Dear Clara,

A Ce³⁺ ion on a cubic site has six states in its lowest multiplet, and the cubic crystal field splits them into a doublet and a quartet. Here is the full derivation of the levels, the states and the doublet's g-factor, with CeAl₂ as the case at the end.

1. Premises and conventions

The ion has one 4f electron, with L = 3 and S = 1/2, and spin-orbit coupling makes J = 5/2 the lowest multiplet. I keep this multiplet alone. The crystal field is invariant under time reversal. The site has twofold axes along the cube edges x, y, z and threefold axes along the body diagonals. Interactions between ions are left out. J is measured in units of ħ, the states |m⟩ are eigenstates of Jz, J± = Jx ± iJy, and X = J(J+1) = 35/4.

2. One parameter is enough

Under rotations, the operators on the six states decompose into tensors of rank k = 0, 1, …, 5, each rank occurring once. Rank k is obtained by taking the harmonic polynomials of degree k in x, y, z and replacing the coordinates by Jx, Jy, Jz in symmetrised order. None of these ranks is lost, because (x + iy)ᵏ becomes J₊ᵏ, which is nonzero for k ≤ 5.

Time reversal turns J into −J, so the crystal field contains even k alone: 0, 2 and 4. Now impose the axes. The twofold rotations reverse two coordinates at a time, so the three exponents in an allowed monomial have equal parity. For even degree they must all be even. The threefold rotation permutes x, y, z cyclically. This leaves:

  degree 2: x² + y² + z², whose Laplacian is 6, so it is not harmonic;
  degree 4: p = x⁴ + y⁴ + z⁴ and q = x²y² + y²z² + z²x².

With r² = x² + y² + z², the Laplacians are ∇²p = 12r² and ∇²q = 4r². The harmonic combination is therefore p − 3q, up to a factor. Hence the crystal field is a constant plus one rank-4 term with one free coefficient.

The operator K = Jx⁴ + Jy⁴ + Jz⁴ has all the required symmetries. It is not a multiple of the identity, since it contains J₊⁴, which connects |−3/2⟩ to |5/2⟩. So we may write H = constant + bK.

3. The Stevens form

Insert Jx = (J₊ + J₋)/2 and Jy = (J₊ − J₋)/(2i). Terms with an odd number of J₋ cancel in the sum:

  Jx⁴ + Jy⁴ = (J₊⁴ + J₋⁴)/8 + D/8,

where D is the sum of the six orderings of two J₊ and two J₋. D is diagonal in m. With u = X − m², J₊J₋ has the value u + m and J₋J₊ has the value u − m. The six orderings give

  J₊J₋J₊J₋ + J₋J₊J₋J₊ = (u + m)² + (u − m)²
  J₊J₋J₋J₊ + J₋J₊J₊J₋ = 2(u + m)(u − m)
  J₊J₊J₋J₋ = (u + 3m − 2)(u + m)
  J₋J₋J₊J₊ = (u − 3m − 2)(u − m)

In the last two lines the inner pair acts on a state shifted by one unit of m. The sum is D = 6u² − 4u + 6m². Therefore

  20(m⁴ + D/8) = 35m⁴ − (30X − 25)m² + 15X² − 10X.

Define the Stevens operators

  O40 = 35Jz⁴ − (30X − 25)Jz² + 3X² − 6X,
  O44 = (J₊⁴ + J₋⁴)/2.

Then 20K = O40 + 5 O44 + 4X(3X − 1). The last term is a constant. Setting B4 = b/20 and measuring energy from the mean of the six levels, we have

  H = B4 (O40 + 5 O44).

The mean is indeed zero: O44 has no diagonal elements, and the diagonal elements of O40, found next, add up to zero.

4. Matrix elements

Put n = 2m. For X = 35/4 the diagonal elements are

  ⟨m|O40|m⟩ = 5(7n⁴ − 190n² + 567)/16.

For |m| = 5/2, 3/2, 1/2 the bracket equals 192, −576 and 384. The elements are thus 60, −180 and 120. With the abbreviation w = 60 B4, the diagonal energies are w, −3w and 2w.

O44 changes m by 4. It couples |5/2⟩ with |−3/2⟩ and |−5/2⟩ with |3/2⟩, and it leaves |±1/2⟩ alone. From J₊|m⟩ = √(X − m(m+1)) |m+1⟩,

  ⟨5/2|J₊⁴|−3/2⟩ = √8 · 3 · √8 · √5 = 24√5.

The element of O44 is half of this, 12√5, and 5 B4 O44 contributes √5 w. The other pair has the same element by the symmetry m → −m.

5. Levels and states

In the basis |5/2⟩, |−3/2⟩ the Hamiltonian is

  w × ( 1   √5 )
      ( √5  −3 )

Its eigenvalues E = λw obey (1 − λ)(−3 − λ) − 5 = 0, or λ² + 2λ − 8 = 0. The roots are λ = −4 and λ = 2.

For λ = −4 the first row reads 5a + √5 c = 0, so c = −√5 a. For λ = 2 it reads −a + √5 c = 0, so a = √5 c. After normalisation, and with the second pair treated in the same way:

  Doublet, E = −4w = −240 B4:
    |α⟩ = √(1/6) |5/2⟩ − √(5/6) |−3/2⟩
    |β⟩ = √(1/6) |−5/2⟩ − √(5/6) |3/2⟩

  Quartet, E = 2w = +120 B4:
    √(5/6) |±5/2⟩ + √(1/6) |∓3/2⟩ and |±1/2⟩

The states |±1/2⟩ join the quartet because their diagonal energy is also 2w. The separation is

  E(quartet) − E(doublet) = 6w = 360 B4.

The doublet is lowest for B4 > 0 and the quartet for B4 < 0.

For the labels I use the double group of the cubic rotation group O, which is a symmetry of K. A rotation by π/2 about z multiplies |m⟩ by exp(−iπm/2), so its trace over the doublet is 2cos(5π/4) = −√2. A spin 1/2, which is Γ6, has +√2; the doublet is Γ7. A rotation by 2π/3 has trace 0 over all of J = 5/2 and trace 1 over Γ7, leaving −1 for the quartet. That is the character of Γ8, whereas two doublets would give 2.

6. The g-factor of Γ7

Take the magnetic moment as μ = −g_J μB J, so that the Zeeman energy in a field B is g_J μB B·J. For LS coupling with spin g-factor 2, the Landé formula gives

  g_J = 1 + [J(J+1) + S(S+1) − L(L+1)] / [2J(J+1)] = 1 − 1/7 = 6/7.

Treat the field to first order, which means projecting J onto Γ7. The diagonal elements are

  ⟨α|Jz|α⟩ = (1/6)(5/2) + (5/6)(−3/2) = −5/6,  ⟨β|Jz|β⟩ = +5/6,

and Jz does not connect |α⟩ with |β⟩. For the transverse components,

  J₊|β⟩ = √(5/6) |−3/2⟩ − (5/√6) |5/2⟩,
  ⟨α|J₊|β⟩ = −5/6 − 5/6 = −5/3.

The other three elements of J₊ vanish, because no other pair of components differs by +1 in m. Let s be a spin 1/2 with |α⟩ as its up state and |β⟩ as its down state. Then s₊ has the single element ⟨α|s₊|β⟩ = 1, and all the results combine into

  J → −(5/3) s  within Γ7.

One factor serves all three components, so the response is isotropic. The Zeeman term is −(5/3) g_J μB B·s, and its splitting is |g| μB B with

  |g| = (5/3) g_J = 10/7.

In the lower Zeeman state the moment along the field is |g| μB/2 = (5/7) μB, whatever the field direction.

7. Illustration: CeAl₂

I model each cerium ion in CeAl₂ as Ce³⁺ under the premises of section 1, with an assumed parameter B4/kB = 0.25 K. The energies below are those of this model. Since B4 is positive, Γ7 is the ground level. Measured from the mean, Γ7 lies at −60.0 K and Γ8 at +30.0 K. The gap is

  6w = 90.0 K × kB = 7.76 meV.

In a field of 1 T the first-order splitting of Γ7 is |g| μB B = 0.0827 meV, equivalent to 0.960 K. Diagonalising the full six-state Hamiltonian with this field along [111] reproduces that splitting to within one part in a thousand.

The splitting for a field along [001] bends below the first-order line as the field grows, while that for [111] stays close to it. Plotted is the splitting of Γ7 against the field, to first order and from the full six-state Hamiltonian for these two directions, with B4/kB held at 0.25 K. The isotropic response of section 6 is thus a low-field result, and there the three curves run together.

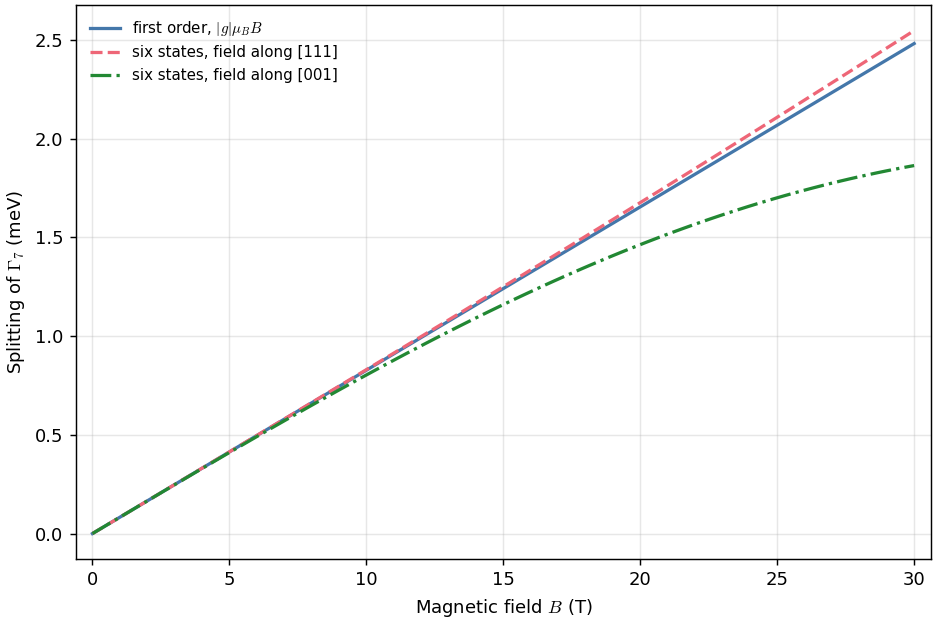

Yours,
Martin